\section*{How much phase noise can a fringe order survive?}

An etched silicon mesa of height $h$ is measured in vacuum at normal incidence, with $\lambda_1$ = 780 nm and $\lambda_2$ = 850 nm. Assume that top and floor reflect with equal phase. The step phases $\psi_i\in[0,2\pi)$, counted as increasing with height, obey
\begin{equation}
\psi_i+2\pi m_i=\frac{4\pi h}{\lambda_i}+e_i,\qquad |e_i|<\delta ,
\label{eq:phase}
\end{equation}
which defines the integer orders $m_i$ in the presence of errors $e_i$. An estimated order $\hat m$ gives the height $\hat h=\lambda_1(\psi_1+2\pi\hat m)/4\pi$.

\subsection*{A model with two orders}

Allow just two possibilities: $m_1=m_2=m$, with $m=0$ or $1$.

\emph{Predict: which combination of the readings eliminates the height?}

Weight each phase by its wavelength and subtract:
\begin{equation}
x=\frac{\lambda_1\psi_1-\lambda_2\psi_2}{2\pi(\lambda_2-\lambda_1)}
=m+\frac{\lambda_1e_1-\lambda_2e_2}{2\pi(\lambda_2-\lambda_1)} .
\label{eq:model}
\end{equation}
Rounding $x$ returns $m$ if the last term is smaller than $1/2$ in magnitude.

\emph{Predict: are equal or opposite errors more harmful?}

Opposite errors add, so $|\lambda_1e_1-\lambda_2e_2|<\delta(\lambda_1+\lambda_2)$. Rounding therefore succeeds for
\begin{equation}
\delta\le\delta_c=\pi\,\frac{\lambda_2-\lambda_1}{\lambda_1+\lambda_2},
\label{eq:bound}
\end{equation}
here 0.135 rad.

\emph{Predict: could a cleverer rule tolerate more?}

Raise the mesa by $\Delta=\lambda_1\lambda_2/(\lambda_1+\lambda_2)$. The two phases advance by $2\pi+2\delta_c$ and $2\pi-2\delta_c$. Height $h$ with errors $(\delta_c,-\delta_c)$ and height $h+\Delta$ with errors $(-\delta_c,\delta_c)$ thus give identical readings. For example, 200 nm ($m=0$) and 606.7 nm ($m=1$) both give $\psi_1$ = 3.36 rad and $\psi_2$ = 2.82 rad. Any $\delta>\delta_c$ admits both cases, and no rule can separate them.

\subsection*{The general statement}

Now admit all heights $0\le h<L/2$, where the synthetic wavelength is $L=\lambda_1\lambda_2/(\lambda_2-\lambda_1)$, here 9471 nm. Form $\Psi=(\psi_1-\psi_2)\bmod 2\pi$ and take $\hat m$ as the integer nearest to
\begin{equation}
X=\frac{1}{2\pi}\left(\frac{L}{\lambda_1}\Psi-\psi_1\right).
\end{equation}
Provided that $4\pi h/L+e_1-e_2$ lies in $[0,2\pi)$, it equals $\Psi$, and Eq.~\eqref{eq:phase} gives
\begin{equation}
X-m_1=\frac{1}{2\pi}\left[\left(\frac{L}{\lambda_1}-1\right)e_1-\frac{L}{\lambda_1}e_2\right].
\end{equation}
Since $L/\lambda_1=\lambda_2/(\lambda_2-\lambda_1)$, this is the error term of Eq.~\eqref{eq:model}: the two-order model already contains the general tolerance.

\emph{Predict: does Eq.~\eqref{eq:bound} protect the whole height range?}

It does not. Near either end, noise can wrap $\Psi$ by $2\pi$ and shift $X$ by $L/\lambda_1$. Because $|e_1-e_2|<2\delta$, a margin at each end prevents this. The order at $\lambda_1$ is guaranteed correct if
\begin{equation}
\delta\le\frac{\pi\lambda_1}{2L-\lambda_1}=\delta_c
\quad\text{and}\quad
\frac{\delta L}{2\pi}\le h\le\frac{L}{2}-\frac{\delta L}{2\pi}.
\end{equation}
For $\delta=\delta_c$ the margin is $\Delta/2$, leaving heights from 203 to 4532 nm.

\subsection*{Check yourself}

\emph{Predict from the first two columns which trials fail, taking $e_2=-e_1$.}

\begin{center}
\begin{tabular}{cccccc}
$h$ (nm) & $e_1$ (rad) & $m_1$ & $X$ & $\hat m$ & $\hat h$ (nm)\\
\hline
2000 & 0.12 & 5 & 5.44 & 5 & 2007\\
2000 & 0.15 & 5 & 5.56 & 6 & 2399\\
50 & −0.10 & 0 & 11.77 & 12 & 4724
\end{tabular}
\end{center}

The first trial meets both conditions and retains just the height error $\lambda_1e_1/4\pi$. The second exceeds $\delta_c$ and gains one order, an extra $\lambda_1/2$. The third respects the phase bound but lies inside the margin: $\Psi$ wraps, and the order is wrong by 12.

The largest error bound $\delta$ for which both conditions guarantee the order is plotted against the height for $\lambda_1$ = 780 nm and $\lambda_2$ = 850 nm, with the three trials marked at their $|e_1|$. It equals $\delta_c$ = 0.135 rad over most of the range, but falls linearly to zero within $\Delta/2$ = 203 nm of either end. The successful trial lies below the curve, while the second lies above the plateau and the third above the sloping edge.

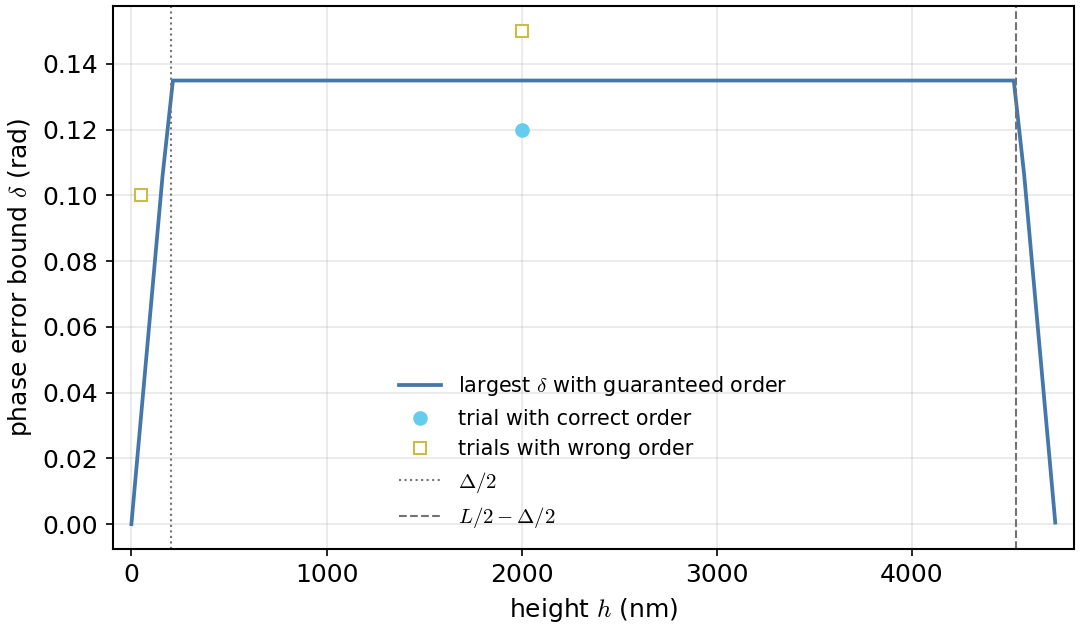

